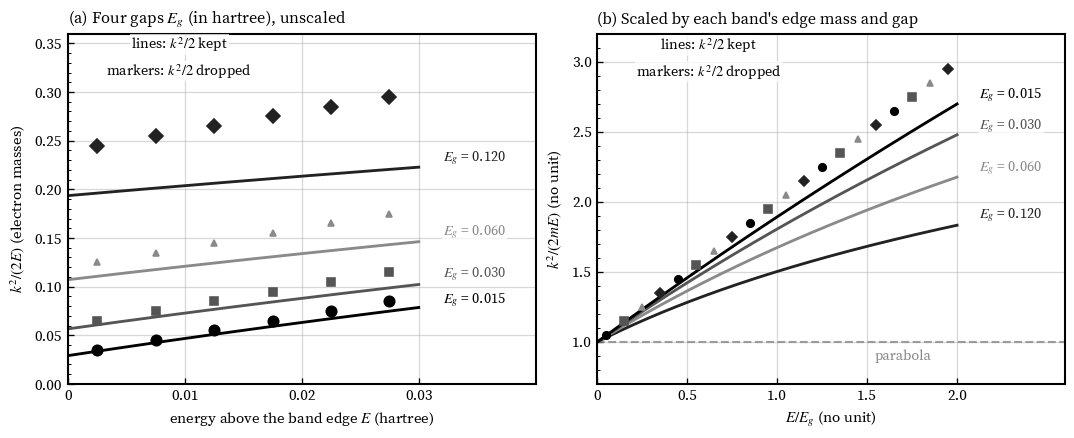

**Figure 1.** Nonparabolicity of the conduction band in a two-band $\mathbf{k}\cdot\mathbf{p}$ model with momentum matrix element $P=0.5$ (Hartree atomic units), with the free-electron term $k^2/2$ kept (lines) or dropped (markers). $E$ is the energy above the band edge and $k$ the wave number measured from it. (a) $k^2/(2E)$ for four gaps $E_g$, in hartree; its limit at $E=0$ is the edge mass $m$. Diamonds, triangles, squares and circles denote gaps in decreasing order. (b) The same quantity divided by $m$, against $E/E_g$; each treatment is scaled by its own edge mass. Dashed: parabolic band.

We extract the nonparabolicity $\alpha$ from $E(1+\alpha E)=k^2/(2m)$. In the coordinates of Fig. 1(b) this relation is a straight line of slope $\alpha E_g$ starting from 1. With $k^2/2$ dropped, the four sets of markers in Fig. 1(a) are parallel. Their common slope is $1/(2P^2)$, so any one set returns the value of $P$, while the gap sets only the offset. Scaling therefore merges them into a single line in Fig. 1(b), with $\alpha=1/E_g$ at every energy. With $k^2/2$ kept, the merging fails, and the curves fan out in order of gap. At fixed $P$, a larger gap means a heavier edge mass, and the edge slope becomes $\alpha E_g=(1-m)^2$, with $m$ in electron masses. Inserting the value at which the uppermost line in Fig. 1(a) meets the vertical axis gives an edge slope of 0.65 for the largest gap.

The energy window is a second setting, and it matters only when $k^2/2$ is kept. We take $\alpha E_g$ from the edge and one further point, as the slope of the chord joining them in Fig. 1(b). For the markers, the choice of point is immaterial. For the lowest line, a chord drawn to its right-hand end, at $E/E_g=2$, has a slope more than a third below the edge value; for the smallest gap the loss is about a tenth. The curvature follows from the free-electron term, which dominates the energy at large $k$: $k^2/(2E)$ then tends to one electron mass, and the scaled curves level off towards $1/m$. This ceiling is lowest for the heaviest edge mass, whose curve bends most strongly over the range shown. A value of $\alpha E_g$ below $(1-m)^2$ can thus arise from a wide window alone, even when the two-band model is exact. Remote bands, absent here, can also change the edge slope, so the window should be narrowed until $\alpha$ converges before a remaining discrepancy is assigned to them.